PROBLEM

Two fragments collide and pass from an initial channel a to a different final channel b. The dynamics is invariant under time reversal.

(a) Derive the reciprocity relation for the S matrix.
(b) Express the cross section through the transition amplitude on the energy shell.
(c) Show that at equal total energy

g_a p_a² σ(a→b) = g_b p_b² σ(b→a).

(d) Verify this relation on a solvable model with two channels.
(e) Show that for Maxwellian relative motion at temperature T

k(b→a)/k(a→b) = (g_a/g_b) (μ_a/μ_b)^(3/2) exp[(E_b − E_a)/(k_B T)].

(f) Apply the results to fine-structure excitation of C⁺ by H in a model hydrogen process plasma.

CONVENTIONS AND PREMISES

The motion is non-relativistic and is described in the centre-of-mass frame. A channel a specifies the two fragments and the internal level of each. Its internal energy is E_a, its reduced mass is μ_a and its relative momentum is p. The label ν stands for the two magnetic quantum numbers (m₁, m₂), and −ν stands for (−m₁, −m₂). If the fragments have angular momenta j₁ and j₂, the number of internal states in the channel is

g_a = (2j₁ + 1)(2j₂ + 1).

The total energy is E = ε_a + E_a, with ε_a = p_a²/(2μ_a). Channel states are normalised by

⟨p′,a,ν′|p,a,ν⟩ = δ³(p′ − p) δ_ν′ν.

The cross section σ(a→b) is averaged over the initial internal states and summed over the final ones.

Premise 1. The Hamiltonian H is Hermitian and commutes with the antiunitary time-reversal operator Θ. There is no external magnetic field.

Premise 2. Let H_a be the Hamiltonian of the separated fragments in channel a. Let J_a embed the channel states in the full state space, including antisymmetrisation in the electrons. Both commute with Θ. The interaction between the fragments falls off fast enough for these limits to exist and to preserve norms:

W_a(in) = lim(t→−∞) exp(iHt/ħ) J_a exp(−iH_a t/ħ),
W_a(out) = lim(t→+∞) exp(iHt/ħ) J_a exp(−iH_a t/ħ).

Premise 3. The two fragments of a channel are distinguishable from each other, so every direction of the relative momentum on the full sphere is a separate state. Each fragment level is a single angular-momentum multiplet.

Premise 4. For a ≠ b the S matrix has a continuous amplitude t on the energy shell, defined in part (b).

Premise 5, used from part (e) on. Both fragments have Maxwellian velocities at the same temperature T, and the magnetic substates of each level are equally populated.

SOLUTION

(a) Reciprocity

The operator W_a(in) turns a free incoming state into the full scattering state that evolves from it. The operator W_b(out) turns a free outgoing state into the full state that evolves into it. The S-matrix element is their overlap:

⟨b|S|a⟩ = ⟨W_b(out) b | W_a(in) a⟩.   (1)

Since Θ is antiunitary, it changes i into −i when it is moved past a number. Since it also commutes with H,

Θ exp(iHt/ħ) Θ⁻¹ = exp(−iHt/ħ),

and the same holds with H_a in place of H. Therefore

Θ W_a(in) Θ⁻¹ = lim(t→−∞) exp(−iHt/ħ) J_a exp(iH_a t/ħ).

Renaming t as −t turns the right-hand side into the limit that defines W_a(out). Hence

Θ W_a(in) Θ⁻¹ = W_a(out),   Θ W_b(out) Θ⁻¹ = W_b(in).   (2)

An antiunitary operator satisfies ⟨x|y⟩ = ⟨Θy|Θx⟩. Applying this to (1) and then using (2) gives

⟨b|S|a⟩ = ⟨Θ W_a(in) a | Θ W_b(out) b⟩
= ⟨W_a(out) Θa | W_b(in) Θb⟩
= ⟨Θa|S|Θb⟩.   (3)

The process on the right starts from the reversed final state and ends in the reversed initial state.

It remains to write out the reversed states. Time reversal changes the sign of momentum and of angular momentum:

Θ p Θ⁻¹ = −p,   Θ J_z Θ⁻¹ = −J_z.

It commutes with the channel Hamiltonian, so it leaves the level unchanged. By Premise 3 the level holds one state for each ν. Thus

Θ|p,a,ν⟩ = η_a(ν) |−p,a,−ν⟩,   |η_a(ν)| = 1.

The modulus is 1 because Θ preserves norms. Substitution in (3) yields

⟨p′,b,ν′|S|p,a,ν⟩ = η_a(ν)* η_b(ν′) ⟨−p,a,−ν|S|−p′,b,−ν′⟩.   (4)

This is reciprocity: the two elements differ by a phase factor.

(b) Cross section from the amplitude

Energy conservation allows the S matrix for a ≠ b to be written as

⟨p′,b,ν′|S|p,a,ν⟩ = −2πi δ(E′ − E) t_ba(p′ν′; pν),   (5)

where E′ = p′²/(2μ_b) + E_b and E = p²/(2μ_a) + E_a.

Let the incoming relative motion be a normalised packet φ(p), narrow about a momentum p_a along the z axis. Shifting the packet sideways by the impact vector ρ multiplies φ(p) by exp(−iρ·p/ħ). The outgoing wave function in channel b is then

ψ(p′) = −2πi ∫d³p δ(E′ − E_p) t_ba(p′ν′; pν) φ(p) exp(−iρ·p/ħ).

The cross section is the transition probability integrated over ρ. For final directions in the solid angle dω′,

dσ = dω′ ∫d²ρ ∫p′² dp′ |ψ(p′)|².

The square contains two initial momenta, p and q. The integral over ρ gives

∫d²ρ exp[−iρ·(p − q)/ħ] = (2πħ)² δ²(p_⊥ − q_⊥).

The two energy delta functions require E_p = E_q. With equal transverse parts this means q_z = ±p_z, and the packet contains the positive sign alone. Thus δ(E_p − E_q) contributes δ(p_z − q_z) μ_a/p_z. Both momenta now coincide, and

dσ/dω′ = (2π)⁴ ħ² ∫d³p |φ(p)|² (μ_a/p_z) ∫p′² dp′ δ(E′ − E_p) |t_ba|².

For the last integral, use dE′ = p′ dp′/μ_b:

∫p′² dp′ δ(E′ − E) = μ_b p_b.

In the limit of a narrow packet the normalisation of φ leaves

dσ/dω′ = (2π)⁴ ħ² μ_a μ_b (p_b/p_a) |t_ba(p′ν′; pν)|².   (6)

(c) Detailed balance for cross sections

Let ω and ω′ denote the directions of p and p′. Average (6) over the g_a initial internal states and over the direction of incidence, then sum over the final states:

σ(a→b) = [1/(4π g_a)] Σ_ν Σ_ν′ ∫dω ∫dω′ (dσ/dω′).   (7)

For a rotationally invariant H, the sum over ν and ν′ and the integral over ω′ remove any dependence on ω. The average over ω then leaves the cross section unchanged.

Insert (6) in (7) and multiply by g_a p_a²:

g_a p_a² σ(a→b) = 4π³ ħ² μ_a μ_b p_a p_b X_ba,   (8)

X_ba = Σ_ν Σ_ν′ ∫dω ∫dω′ |t_ba(p′ν′; pν)|².

The numerical factor follows from (2π)⁴/(4π) = 4π³.

Now compare the two directions of the process at the same E. Equations (4) and (5) imply

|t_ba(p′ν′; pν)|² = |t_ab(−p,−ν; −p′,−ν′)|².

In X_ba, rename −p as p, −p′ as p′, −ν as ν and −ν′ as ν′. Reversing a direction maps the unit sphere onto itself without changing the area element. Reversing the magnetic quantum numbers permutes the terms of a complete sum. Therefore X_ba = X_ab.

The factor μ_a μ_b p_a p_b in (8) is also symmetric in a and b. The whole right-hand side is thus unchanged when the channels are exchanged, which proves

g_a p_a² σ(a→b) = g_b p_b² σ(b→a),   equal E.   (9)

With p² = 2με this can also be written as

g_a μ_a ε_a σ(a→b) = g_b μ_b ε_b σ(b→a).   (10)

The sum over spins is a necessary step in this argument. Equation (4) relates a transition from ν to ν′ to one from −ν′ to −ν, which need not be the transition from ν′ to ν. The complete sums contain both.

(d) Verification on a solvable model

Take two channels without spin, so that g_a = g_b = 1. Let them be coupled in the s wave by λδ(r − R), with real λ. There is no other interaction. Write ψ_i = u_i/r for i = a, b, and define

k_i = p_i/ħ,   θ_i = k_i R,   c_i = 2μ_i λ/ħ².

Both channels are open, and sin θ_i ≠ 0. The radial equations are

u_a″ + k_a² u_a = c_a δ(r − R) u_b,
u_b″ + k_b² u_b = c_b δ(r − R) u_a.

For incidence in channel a, the waves outside R are

u_a = exp(−ik_a r) + B_a exp(ik_a r),   u_b = B_b exp(ik_b r).

Inside R, each u_i is proportional to sin(k_i r), because it vanishes at r = 0. Denote the values at r = R by U_a and U_b. Continuity gives

B_a exp(iθ_a) = U_a − exp(−iθ_a),   B_b exp(iθ_b) = U_b.

Integrating the radial equations across R fixes the jumps of the slopes. With d_i = k_i(cot θ_i − i), they become

d_a U_a + c_a U_b = −2ik_a exp(−iθ_a),
c_b U_a + d_b U_b = 0.

Elimination of U_a yields

U_b = 2ik_a c_b exp(−iθ_a)/(d_a d_b − c_a c_b).

Let P(a→b) be the outgoing flux in b divided by the incoming radial flux in a. Since the speeds are ħk_i/μ_i,

P(a→b) = (k_b μ_a/(k_a μ_b)) |U_b|²
= 16 μ_a μ_b λ² k_a k_b/(ħ⁴ |d_a d_b − c_a c_b|²).   (11)

This expression is symmetric in a and b.

The s-wave part of an incident plane wave is sin(k_a r)/(k_a r). The incoming part of this function has amplitude i/(2k_a) in u_a. The outgoing flux over the sphere is therefore 4π/(4k_a²) times P(a→b) per unit incident flux density:

σ(a→b) = (π/k_a²) P(a→b).   (12)

The symmetry of (11) then gives k_a² σ(a→b) = k_b² σ(b→a), in agreement with (9), even for μ_a ≠ μ_b.

The model also checks the prefactor of (6). To first order in λ, the amplitude t_ba is the matrix element of the coupling between plane waves. The s-wave projection replaces each plane wave by its angular mean, so that

t_ba = (2πħ)⁻³ 4πλ sin θ_a sin θ_b/(k_a k_b).

Integrating (6) over all final directions gives

σ(a→b) = 16π μ_a μ_b λ² sin²θ_a sin²θ_b/(ħ⁴ k_a³ k_b).

In (11), the identity |d_i| = k_i/|sin θ_i| and the first order of the amplitude lead to the same expression after insertion in (12).

(e) Detailed balance for rate coefficients

The rate coefficient k(a→b) is defined so that the number of transitions per unit volume and time is k(a→b) times the number densities of the two fragments in their initial levels. It equals the mean of vσ over the relative speed v.

For two fragments of masses m₁ and m₂, the kinetic energy separates into that of the centre of mass and that of relative motion. Integrating the product of the two Maxwell distributions over the centre-of-mass velocity leaves

f_a(v) = 4πv² [μ_a/(2πk_B T)]^(3/2) exp[−μ_a v²/(2k_B T)].

Therefore

k(a→b) = ∫₀^∞ f_a(v) v σ(a→b) dv.

Put ε_a = μ_a v²/2. Then v³ dv = 2ε_a dε_a/μ_a², and

k(a→b) = [8/(πμ_a (k_B T)³)]^(1/2) ∫₀^∞ ε_a σ(a→b) exp(−ε_a/(k_B T)) dε_a.   (13)

Change the variable to the total energy E = E_a + ε_a. Transitions require both ε_a ≥ 0 and ε_b ≥ 0, so the lower limit is E_m, the larger of E_a and E_b. Multiplication of (13) by g_a μ_a^(3/2) exp(−E_a/(k_B T)) gives

g_a μ_a^(3/2) exp(−E_a/(k_B T)) k(a→b)
= [8/(π(k_B T)³)]^(1/2) ∫(E_m to ∞) g_a μ_a ε_a σ(a→b) exp(−E/(k_B T)) dE.   (14)

By (10), the integrand keeps its value when a and b are exchanged. The limits and the prefactor are symmetric as well. The left-hand side must therefore have the same symmetry:

g_a μ_a^(3/2) exp(−E_a/(k_B T)) k(a→b)
= g_b μ_b^(3/2) exp(−E_b/(k_B T)) k(b→a).

Division gives the required result:

k(b→a)/k(a→b) = (g_a/g_b) (μ_a/μ_b)^(3/2) exp[(E_b − E_a)/(k_B T)].   (15)

One power of μ in (15) comes from p² = 2με in the cross-section relation. The remaining power 1/2 comes from the Maxwell average (13).

(f) Numerical illustration: C⁺ and H in a model process plasma

Consider C⁺ ions and H atoms in a model hydrogen process plasma at a gas temperature of 400 K, without a magnetic field. The process is

C⁺(²P₁/₂) + H(1s) → C⁺(²P₃/₂) + H(1s).

Channel a contains the lower level and channel b the upper one. The gap is an assumed parameter of the model, E_b − E_a = Δ = k_B × 91 K, which equals 7.84 meV. Nuclear-spin energies are omitted from the model, so nuclear spin multiplies g_a and g_b by the same factor and cancels.

Statistical weights. The ion has 2j + 1 = 2 states in the lower level and 4 in the upper level. The electron spin of H supplies 2 states in each channel. Thus g_a = 2 × 2 = 4 and g_b = 4 × 2 = 8.

Reduced mass. The masses are 12 amu for C⁺ and 1.008 amu for H. Both channels contain the same fragments, so

μ_a = μ_b = μ = 0.930 amu,

and the mass factor in (15) equals 1.

Ratio of the rate coefficients. Equation (15) becomes

k(b→a)/k(a→b) = (1/2) exp(Δ/(k_B T)) = 0.628.

Absolute values require one cross section as input. The model assumes a de-excitation cross section σ(b→a) = κ/v_b, where v_b is the relative speed in channel b and κ = 10⁻⁹ cm³/s is an assumed constant. Since v_b σ(b→a) = κ at every speed, the Maxwell average is k(b→a) = κ. The excitation coefficient follows from the ratio:

k(a→b) = κ/0.628 = 1.59 × 10⁻⁹ cm³/s.

Cross sections at one energy. Let the relative kinetic energy in channel a be ε_a = 30 meV. Conservation of energy gives

ε_b = ε_a − Δ = 22.2 meV,
v_b = (2ε_b/μ)^(1/2) = 2140 m/s.

The assumed law and equation (10) then give

σ(b→a) = κ/v_b = 0.466 nm²,
σ(a→b) = (g_b ε_b/(g_a ε_a)) σ(b→a) = 0.689 nm².

Direct check of the excitation coefficient. Use the scaled speed u = v_a [μ/(2k_B T)]^(1/2) and set D = Δ/(k_B T). Equation (10) gives v_a σ(a→b) = 2κ (u² − D)^(1/2)/u above threshold. The Maxwell average is

k(a→b) = (8κ/√π) ∫(√D to ∞) u (u² − D)^(1/2) exp(−u²) du.

With y = u² − D, the integral equals (1/2) exp(−D) ∫₀^∞ √y exp(−y) dy = (√π/4) exp(−D). Hence k(a→b) = 2κ exp(−D), which agrees with (15).

The rate coefficients k(a→b) and k(b→a) are plotted against the gas temperature T, with the gap Δ = k_B × 91 K and κ = 10⁻⁹ cm³/s held fixed. Excitation is strongly suppressed at low temperature, rises to meet the constant de-excitation coefficient at 131 K, and lies above it at higher temperatures.

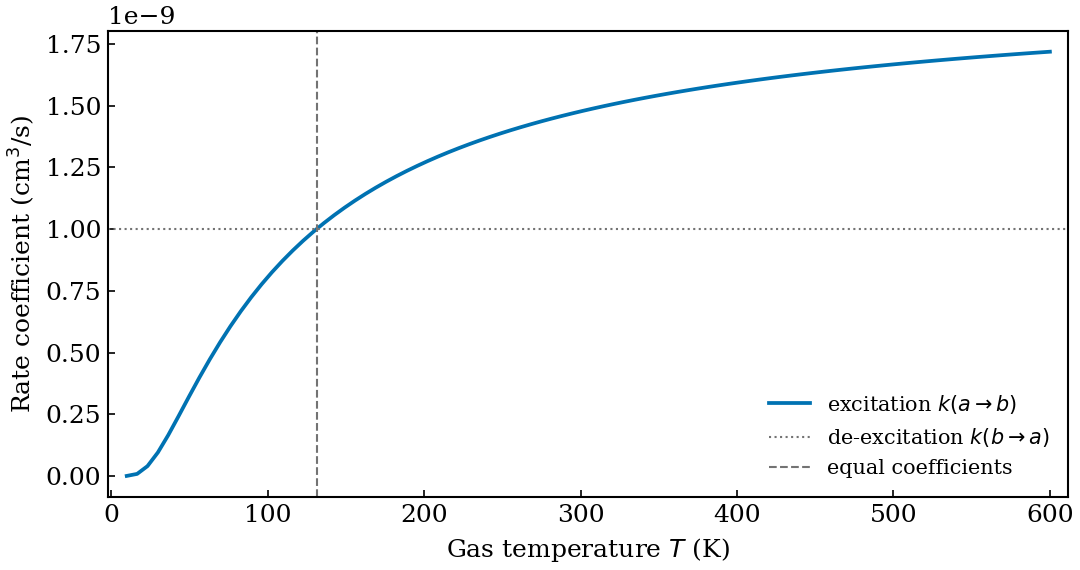

The two coefficients are equal when exp(Δ/(k_B T)) = 2, that is, at T = 131 K. The chosen gas temperature is higher, so excitation has the larger rate coefficient. For the model plasma,

k(b→a) = 10⁻⁹ cm³/s,   k(a→b) = 1.59 × 10⁻⁹ cm³/s.